# Julliere tunnel magnetoresistance and the assumption of spin conservation

## Statement

**Conventions.** A tunnel junction has electrodes 1 and 2. In electrode $j$ the majority-spin axis is the unit vector $\mathbf n_j$, and $N_j^{+}$ and $N_j^{-}$ are the densities of states at the Fermi energy for spin along and against $\mathbf n_j$. The polarisation is

$$P_j=\frac{N_j^{+}-N_j^{-}}{N_j^{+}+N_j^{-}} ,\qquad p=P_1P_2 ,\qquad |p|<1 .$$

"Majority" refers to the occupied states as a whole, so $P_j$ at the Fermi energy may have either sign. The angle between $\mathbf n_1$ and $\mathbf n_2$ is $\theta$. The parallel state P has $\theta=0$ and the antiparallel state AP has $\theta=\pi$. The magnetoresistance is referred to the parallel resistance, $\tau=(R_{AP}-R_P)/R_P$.

**Julliere's result.** If tunnelling conserves spin and its amplitude is the same for both spins, then

$$G(\theta)=G_0\,(1+p\cos\theta),\qquad \tau_0=\frac{2p}{1-p}. \tag{1}$$

The magnetoresistance is inverse, $\tau_0<0$, when $P_1$ and $P_2$ have opposite signs.

**Correction.** Let the barrier contain unpolarised localised spins that couple to the tunnelling electron by isotropic exchange. Let $r$ be the ratio of exchange-assisted to direct conductance for unpolarised electrodes. Then

$$G(\theta)=G_0\left[(1+r)+\left(1-\frac r3\right)p\cos\theta\right], \tag{2}$$

$$\frac{\tau}{\tau_0}=1-\frac{4r}{3(1-p)}+O(r^2). \tag{3}$$

**Size.** The junction Co/SrTiO$_3$/La$_{0.7}$Sr$_{0.3}$MnO$_3$ is represented by a model with these parameters:

- assumed polarisations $P_1=$ −0.3 for the Co electrode and $P_2=$ 0.8 for the manganite electrode;
- an assumed areal density $n_s=$ 5 × 10¹³ cm$^{-2}$ of localised spins $S=1/2$ in the barrier;
- an assumed ratio $J/t=$ 1 of exchange amplitude to direct amplitude.

In this model $\tau_0$ is −38.7 %, and the first correction changes it by a relative −6.15 %, to −36.3 %.

## Where the assumption enters

Take the two collinear states and count pairs of initial and final states. With spin conserved, an electron in the parallel junction goes from majority to majority or from minority to minority states. In the antiparallel junction it goes from majority to minority states or the reverse. Hence

$$G_P\propto N_1^{+}N_2^{+}+N_1^{-}N_2^{-}\propto 1+p,\qquad
G_{AP}\propto N_1^{+}N_2^{-}+N_1^{-}N_2^{+}\propto 1-p .$$

Spin conservation is what keeps each sum free of the products that belong to the other.

Now let the squared amplitude have a share $f$ that flips the spin and a share $1-f$ that conserves it, with both shares the same for either initial spin. The flipping share in the parallel state uses the products of the antiparallel state, and conversely:

$$G_P\propto(1-f)(1+p)+f(1-p)=1+(1-2f)\,p,$$
$$G_{AP}\propto(1-f)(1-p)+f(1+p)=1-(1-2f)\,p .$$

Dropping the assumption therefore replaces $p$ by $(1-2f)p$ in the collinear states. The factor is $1-2f$ rather than $1-f$ because a flipped electron is both removed from its own set of products and added to the other set. What remains is to derive $f$ from a mechanism and to treat a general angle.

## Premises of the derivation

1. The barrier is divided into square cells of side $a$, the lattice constant of SrTiO$_3$. Each cell is a separate tunnelling channel, and the conductances of the cells add.
2. The direct amplitude $t$ is real, independent of spin, and the same in every cell.
3. A fraction $c=n_sa^2\le 1$ of the cells holds one localised spin $\mathbf S$, measured in units of $\hbar$. There the tunnelling operator is
$$M=t+J\,\mathbf S\cdot\boldsymbol\sigma , \tag{4}$$
with real $J$ and the Pauli matrices $\boldsymbol\sigma$ of the electron. In the other cells $M=t$.
4. The $2S+1$ states of a localised spin have equal energies and stay equally occupied. A flip then costs no energy.
5. Tunnelling is treated by Fermi's golden rule, to second order in $M$. The densities of states are constant over the energies where the occupations of the electrodes differ, and the electrodes have the same temperature.

Setting $J=0$ restores spin conservation while every other premise stays in force.

## Proof of Julliere's result

In spin space the density of states of electrode $j$, taken at the contact of one cell, is the matrix

$$D_j=\frac{N_j}{2}\left(1+P_j\,\mathbf n_j\cdot\boldsymbol\sigma\right),\qquad N_j=N_j^{+}+N_j^{-}. \tag{5}$$

Its eigenvalues are $N_j(1\pm P_j)/2=N_j^{\pm}$, as required.

At a given energy, the golden rule gives the rate from 1 to 2 as $(2\pi/\hbar)\,W f_1(1-f_2)$ per unit energy, where $f_1$ and $f_2$ are the Fermi functions of the electrodes and

$$W=\frac{1}{2S+1}\,\mathrm{Tr}\left[D_2\,M\,D_1\,M^\dagger\right]. \tag{6}$$

The trace runs over the electron spin and the localised spin. The factor $1/(2S+1)$ is the occupation of each localised state; without a localised spin, both that factor and its trace are absent. The reverse rate contains $\mathrm{Tr}[D_1M^\dagger D_2M]$, which equals the trace in (6) by cyclic permutation, so its prefactor is the same $W$.

The difference of the two rates is proportional to $f_1(1-f_2)-f_2(1-f_1)=f_1-f_2$. For a voltage $V$ the energy integral of $f_1-f_2$ is $eV$, where $e$ is the elementary charge. The conductance of one cell is therefore

$$g=\frac{2\pi e^2}{\hbar}\,W. \tag{7}$$

For $M=t$, the identities $\mathrm{Tr}\,\boldsymbol\sigma=0$ and $\mathrm{Tr}[(\mathbf u\cdot\boldsymbol\sigma)(\mathbf v\cdot\boldsymbol\sigma)]=2\,\mathbf u\cdot\mathbf v$ give

$$W=t^2\,\mathrm{Tr}[D_2D_1]=\frac{N_1N_2}{2}\,t^2\,(1+p\cos\theta). \tag{8}$$

A junction of area $A$ has $A/a^2$ cells. Summing over them gives the conductance in (1), with

$$G_0=\frac{A}{a^2}\,\frac{\pi e^2}{\hbar}\,t^2N_1N_2 .$$

Since $R=1/G$, the magnetoresistance is $\tau_0=(G_P-G_{AP})/G_{AP}=2p/(1-p)$. This proves (1).

## Proof of the correction

Insert (4) into (6). The terms linear in $J$ contain the average $\langle S_i\rangle$, which vanishes for equally occupied states. The quadratic term contains

$$\langle S_iS_k\rangle=\frac{S(S+1)}{3}\,\delta_{ik},$$

because the three components are equivalent and their squares add to $S(S+1)$. Thus

$$W=t^2\,\mathrm{Tr}[D_2D_1]+\frac{J^2S(S+1)}{3}\sum_i\mathrm{Tr}[D_2\,\sigma_iD_1\sigma_i]. \tag{9}$$

The sum follows from two properties of the Pauli matrices. First, $\sum_i\sigma_i^2=3$. Second, $\sum_i\sigma_i\sigma_k\sigma_i=-\sigma_k$: the term $i=k$ gives $+\sigma_k$, and each of the other two gives $-\sigma_k$ by anticommutation. Therefore

$$\sum_i\sigma_iD_1\sigma_i=\frac{N_1}{2}\left(3-P_1\,\mathbf n_1\cdot\boldsymbol\sigma\right),$$

and a cell with a localised spin has

$$W=\frac{N_1N_2}{2}\left[t^2(1+p\cos\theta)+J^2S(S+1)\left(1-\frac p3\cos\theta\right)\right]. \tag{10}$$

The exchange-assisted part has the opposite angular dependence, reduced to one third. Of the three components of $\boldsymbol\sigma$, the one along the electron's spin axis conserves the spin and the other two flip it. The balance of conserving minus flipping weight is $1/3-2/3=-1/3$.

Averaging over cells with and without a localised spin multiplies the second term by $c$. With

$$r=c\,S(S+1)\,\frac{J^2}{t^2}=n_sa^2\,S(S+1)\,\frac{J^2}{t^2} \tag{11}$$

the total conductance is (2). It can be written as

$$G(\theta)=G_0(1+r)\,(1+\kappa p\cos\theta),\qquad \kappa=\frac{1-r/3}{1+r}. \tag{12}$$

The flipping share of the total weight is $f=(2r/3)/(1+r)$, and $1-2f=\kappa$, in agreement with the counting argument for the collinear states.

Equation (12) has Julliere's form with $\kappa p$ in place of $p$, so

$$\tau=\frac{2\kappa p}{1-\kappa p}. \tag{13}$$

Divide by $\tau_0$ and subtract 1. The result is $(\kappa-1)/(1-\kappa p)$. Multiplying numerator and denominator by $1+r$ gives

$$\frac{\tau}{\tau_0}-1=-\frac{4r/3}{(1-p)+r(1+p/3)} . \tag{14}$$

To first order in $r$ the second term of the denominator drops out, which proves (3). Since $1+p/3>0$, that term is positive. The first-order formula therefore overstates the relative reduction, by the factor $1+r(1+p/3)/(1-p)$.

## Size in the junction

The cell side is the room-temperature lattice constant of SrTiO$_3$, $a=$ 3.905 Å (listed by Yubo Zhang 2017). With the assumed spin density, the fraction of cells that hold a localised spin is $c=$ 0.0762. For $S=1/2$ the factor $S(S+1)$ is $3/4$, and (11) gives $r=$ 0.0572. The share of tunnelling weight that flips the spin is $f=$ 0.0361, and $\kappa=$ 0.928.

The assumed polarisations give $p=$ −0.240. The conductances and magnetoresistance of the model are:

| Quantity | Spin conserved | With localised spins |
|---|---:|---:|
| $G_P/G_0$ | 0.760 | 0.822 |
| $G_{AP}/G_0$ | 1.24 | 1.29 |
| $\tau$, first order (%) | −38.7 | −36.3 |
| $\tau$, from (13) (%) | −38.7 | −36.4 |

Both conductances rise, because the localised spins open an additional path. By (2) the gains are $r(1-p/3)$ in the parallel state and $r(1+p/3)$ in the antiparallel state, in units of $G_0$. For $p<0$ the parallel state gains more. It is also the state of lower conductance, so the contrast between the two shrinks.

The first-order formula gives a relative change in $\tau$ of −6.15 %, whereas (14) gives −5.90 %. The discrepancy is less than a twentieth of the change itself.

The first-order magnetoresistance is compared with the full result (13) as $J/t$ varies, with $S=1/2$, $P_1=$ −0.3, $P_2=$ 0.8, $n_s=$ 5 × 10¹³ cm$^{-2}$ and $a=$ 3.905 Å held fixed. The two curves nearly coincide up to the ratio assumed for the model junction. At larger $J/t$ they separate, and the first-order curve rises towards zero faster because it overstates the reduction.

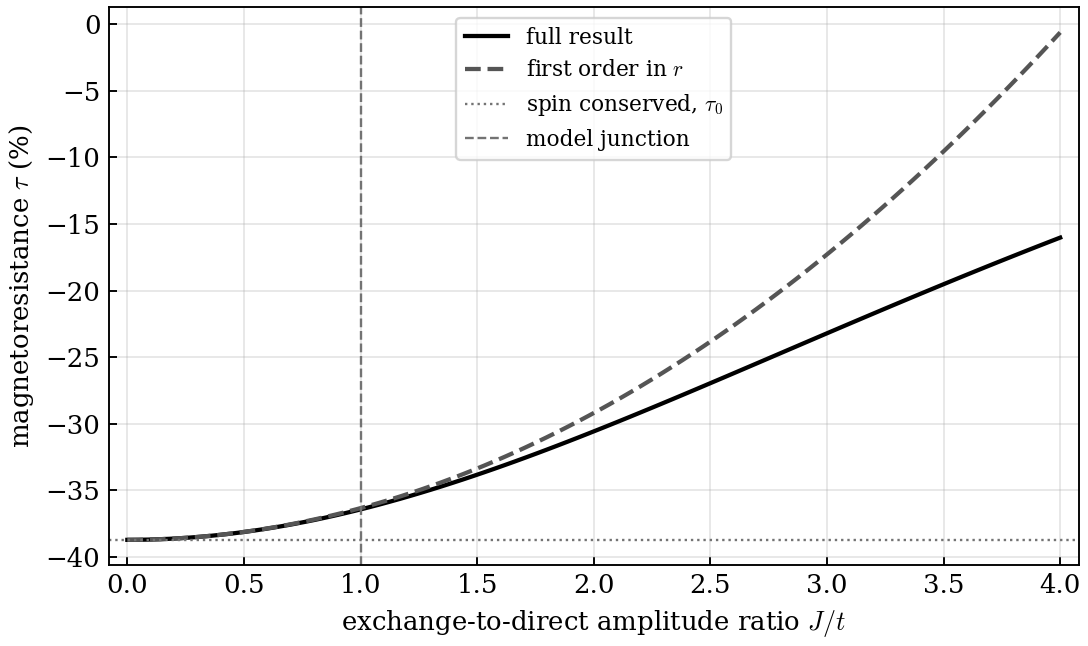

At fixed $J/t$, $S$ and $p$, the first correction is proportional to $n_s$. In this model it reaches a relative reduction of one percent at a density of 8.13 × 10¹² cm$^{-2}$.

## Consequences for an inverse junction

**The sign of $p$ changes the sensitivity.** In (3) the loss of conserved polarisation, $4r/3$, is divided by $1-p$. For $p<0$ this divisor exceeds 1, so the relative loss of $\tau$ is smaller than $4r/3$. For $p>0$ it is larger.

**The normalisation matters.** If the resistance difference is referred to $R_{AP}$ instead, the ratio is

$$\tau'=\frac{R_{AP}-R_P}{R_{AP}}=\frac{2\kappa p}{1+\kappa p},\qquad
\frac{\tau'}{\tau'_0}=1-\frac{4r}{3(1+p)}+O(r^2),$$

where $\tau'_0$ is the value at $r=0$. In the model junction the first-order relative change is then −10.0 %, larger in magnitude than the −6.15 % found for $\tau$. The same spins and the same two resistances thus give different relative corrections under the two definitions.

**The angular curve does not separate $\kappa$ from $p$.** Equation (12) retains the cosine dependence. Its amplitude divided by its mean is $\kappa p$, so this ratio fixes the product and leaves the factors undetermined.

**An inferred polarisation is reduced.** Solving Julliere's formula for the product of polarisations gives $\tau/(2+\tau)$. Applied to the $\tau$ of (13), this yields $\kappa p$. If $P_2$ is known and spin conservation is presumed, the polarisation assigned to electrode 1 is $\kappa P_1$. In the model it is −0.278, although the value put in was −0.3.

**Sufficiently strong spin-flip tunnelling reverses the sign.** By (12), $\kappa$ vanishes at $r=3$ and is negative beyond it, approaching $-1/3$ as $r$ grows without limit. Under the stated premises, an inverse magnetoresistance therefore means $p<0$ if $r<3$, but $p>0$ if $r>3$. With the assumed density and $S=1/2$, the reversal requires $|J/t|$ to exceed 7.24. The assumed ratio lies below this threshold, so the inverse sign in the model comes from the opposite signs of $P_1$ and $P_2$.